# Capillary collapse of a spring-mounted polysilicon plate

## Problem

A rigid square polysilicon plate of side $a$ = 50 µm hangs on four identical beams at a gap $g$ = 2 µm above a flat substrate. Each beam has length $L$ = 60 µm, width $w$ = 4 µm and thickness $t$ = 2 µm, measured in the direction of travel. It is clamped at its anchor and held at zero slope by the plate. After a rinse, liquid fills the gap under the plate, and air surrounds the structure.

The model polysilicon has an assumed Young's modulus $E$ = 160 GPa. Two model rinse liquids have the assumed properties below, and all numerical results belong to this model.

| Liquid | Surface tension $\gamma$ (mN/m) | Contact angle $\theta$ (degrees) |
|---|---|---|
| 1 | 70 | 60 |
| 2 | 20 | 40 |

Use these premises:

- The plate stays parallel to the substrate. Its travel $x$ is positive toward the substrate, so the remaining gap is $d=g-x$, with $0\le x<g$.
- The beams are linear Euler–Bernoulli beams that carry no axial force and no liquid.
- The wetted area stays at $A=a^2$. Liquid leaves the gap as the plate descends, so its volume $Ad$ is not constrained.
- The contact angle, measured through the liquid, keeps the same value $\theta<90^\circ$ on plate and substrate.
- The load comes from a uniform liquid pressure set by the curvature of the meniscus across the gap. Curvature along the plate edge, the direct pull of the contact line and gravity are left out.
- The plate starts at $x=0$ and moves without inertia in the direction of the net static force.

**(a)** Find the spring constant and the capillary force law.

**(b)** For a general attraction $C/d^n$ with $C>0$ and $n>0$, find the travel at which equilibrium is lost and the stiffness needed to avoid collapse.

**(c)** Decide for each liquid whether the plate collapses. If it does not, find where it rests.

**(d)** Find the beam length below which the plate survives liquid 1. For liquid 2, find how far the beam thickness or the gap may fall before the plate collapses.

## Solution

### (a) Spring constant and force law

Let $z$ run along a beam from its anchor. With no distributed load, the deflection obeys $y''''=0$. The end conditions $y(0)=y'(0)=y'(L)=0$ and $y(L)=x$ give

$$
y(z)=x\left(\frac{3z^2}{L^2}-\frac{2z^3}{L^3}\right).
$$

With the second moment of area $I=wt^3/12$, one beam stores the bending energy

$$
\frac{EI}{2}\int_0^L (y'')^2\,dz=\frac{6EI\,x^2}{L^3}.
$$

Setting four times this energy equal to $kx^2/2$ gives

$$
k=\frac{4Ewt^3}{L^3}
=\frac{4\,(160\ \text{GPa})(4\ \text{µm})(2\ \text{µm})^3}{(60\ \text{µm})^3}
=94.8\ \text{N/m}. \tag{1}
$$

At uniform pressure the meniscus has constant curvature, so its cross-section is a circular arc of some radius $r$. An arc that meets both walls at the angle $\theta$ spans the height $d=2r\cos\theta$. By the Young–Laplace law, the liquid pressure lies below the air pressure by

$$
\Delta p=\frac{\gamma}{r}=\frac{2\gamma\cos\theta}{d}.
$$

This difference acts on the area $A$ and pushes the plate toward the substrate with the force

$$
F(d)=\frac{C}{d},\qquad C=2\gamma A\cos\theta. \tag{2}
$$

A flooded gap of fixed wetted area therefore gives an inverse-power force with $n=1$. Its coefficient is a force times a length. Convenient units are 1 pJ = 1 µN·µm and 1 N/m = 1 µN/µm. With $A$ = 2500 µm²,

$$
C_1=2\,(70\ \text{mN/m})(2500\ \text{µm}^2)\cos 60^\circ=175\ \text{pJ},
$$

$$
C_2=2\,(20\ \text{mN/m})(2500\ \text{µm}^2)\cos 40^\circ=76.6\ \text{pJ}.
$$

### (b) The collapse criterion

For a general exponent, the net force toward the substrate is

$$
F_{\text{net}}(x)=\frac{C}{(g-x)^n}-kx=\frac{C-kf(x)}{(g-x)^n},
\qquad f(x)=x\,(g-x)^n. \tag{3}
$$

Equilibrium requires $kf(x)=C$. The function $f$ vanishes at $x=0$ and $x=g$ and is positive between them. Its derivative,

$$
f'(x)=(g-x)^{n-1}\,\bigl[g-(n+1)x\bigr],
$$

changes sign once in that interval, so $f$ has a single maximum:

$$
x_c=\frac{g}{n+1},\qquad f(x_c)=\frac{n^n g^{n+1}}{(n+1)^{n+1}}. \tag{4}
$$

An equilibrium is stable when the effective stiffness $k_{\text{eff}}=-dF_{\text{net}}/dx$ is positive. Differentiating (3) and substituting the equilibrium condition $C=kx(g-x)^n$ gives

$$
k_{\text{eff}}=k-\frac{nC}{(g-x)^{n+1}}=k\,\frac{g-(n+1)x}{g-x}. \tag{5}
$$

Equilibria with $x<x_c$ are thus stable, and those with $x>x_c$ are unstable. Three cases follow.

- If $kf(x_c)>C$, there is one equilibrium on each side of $x_c$. The plate moves from $x=0$ toward the first and settles there.
- If $kf(x_c)=C$, the two equilibria merge at $x_c$. The net force is positive on both sides, so any further travel carries the plate to the substrate.
- If $kf(x_c)<C$, the net force is positive at every gap. The plate collapses spontaneously, with no other load applied.

Stable equilibrium is therefore lost at the travel $g/(n+1)$, and avoiding collapse requires

$$
\boxed{\,k>k_c=\frac{(n+1)^{n+1}}{n^n}\,\frac{C}{g^{n+1}}\,} \tag{6}
$$

For the flooded gap, $n=1$, and (2), (4) and (6) give

$$
x_c=\frac g2,\qquad k_c=\frac{4C}{g^2}=\frac{8\gamma A\cos\theta}{g^2}. \tag{7}
$$

### (c) The two liquids

**Liquid 1.** The critical stiffness is

$$
k_{c,1}=\frac{4\,(175\ \text{pJ})}{(2\ \text{µm})^2}=175\ \text{N/m}.
$$

This exceeds the available 94.8 N/m, so **the plate collapses**.

The force at the initial gap is $C_1/g$ = 87.5 µN. Held constant, it would deflect the spring by $x_0=C_1/(kg)$ = 0.923 µm, less than half the gap. The collapse comes from the growth of the force as the gap closes. Written in terms of $x_0=C/(kg)$, the condition $k>4C/g^2$ becomes $x_0<g/4$. A constant-force estimate must therefore be compared with a quarter of the gap, here 0.500 µm.

**Liquid 2.** The critical stiffness is

$$
k_{c,2}=\frac{4\,(76.6\ \text{pJ})}{(2\ \text{µm})^2}=76.6\ \text{N/m}.
$$

This is below $k$, so **the plate stays free**. For $n=1$ the equilibrium condition is the quadratic $kx(g-x)=C$, with roots

$$
x_\pm=\frac g2\left(1\pm\sqrt{1-\frac{k_c}{k}}\right). \tag{8}
$$

The plate rests at $x_-$ = 0.562 µm, leaving a gap of 1.44 µm. As a check, the spring force there is $kx_-$ = 53.3 µN, and the capillary force is $C_2/(g-x_-)$ = 53.3 µN.

By (5), the effective stiffness at rest is 57.8 N/m, lower than the dry value $k$. The unstable equilibrium lies at $x_+$ = 1.44 µm. Beyond it the net force points toward the substrate, so a plate pushed past $x_+$ and released collapses.

Two crossings, at $x_-$ and $x_+$, bound the only range of travel in which the spring force $kx$ exceeds the capillary force of liquid 2. The plot shows $kx$ and the force $C/(g-x)$ of each liquid against $x$, with $k$ = 94.8 N/m and $g$ = 2 µm held fixed. The curve for liquid 1 stays above the spring line at every travel, so with that liquid the plate finds no equilibrium and collapses.

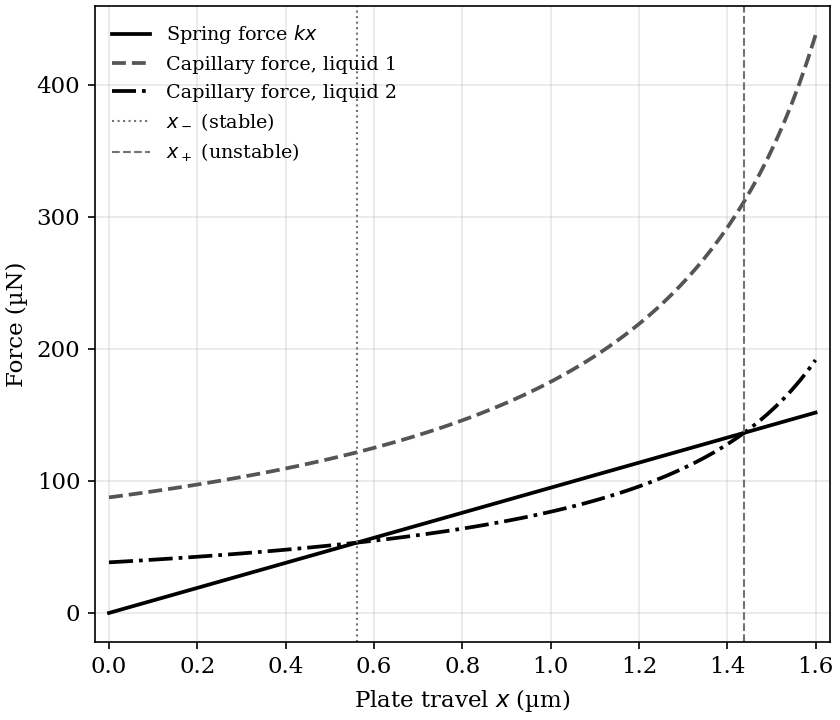

### (d) Design limits

Dividing (1) by (7) collects all the data in one margin, which must exceed 1:

$$
M=\frac{k}{k_c}=\frac{E\,w\,t^3g^2}{2\gamma\,a^2L^3\cos\theta}. \tag{9}
$$

The two liquids give $M_1$ = 0.542 and $M_2$ = 1.24. Each limit below follows from setting $M=1$ while varying one dimension and holding the others fixed.

Since $M\propto L^{-3}$, the plate survives liquid 1 if the beams are shorter than

$$
L_{\max}=L\,M_1^{1/3}=48.9\ \text{µm}.
$$

Since $M\propto t^3g^2$, the original design survives liquid 2 as long as the beam thickness or the gap stays above its limit:

$$
t_{\min}=t\,M_2^{-1/3}=1.86\ \text{µm},\qquad
g_{\min}=g\,M_2^{-1/2}=1.80\ \text{µm}.
$$

With liquid 2, a loss of 6.9 % in beam thickness or of 10 % in initial gap uses up the whole margin and brings the plate to the point of collapse.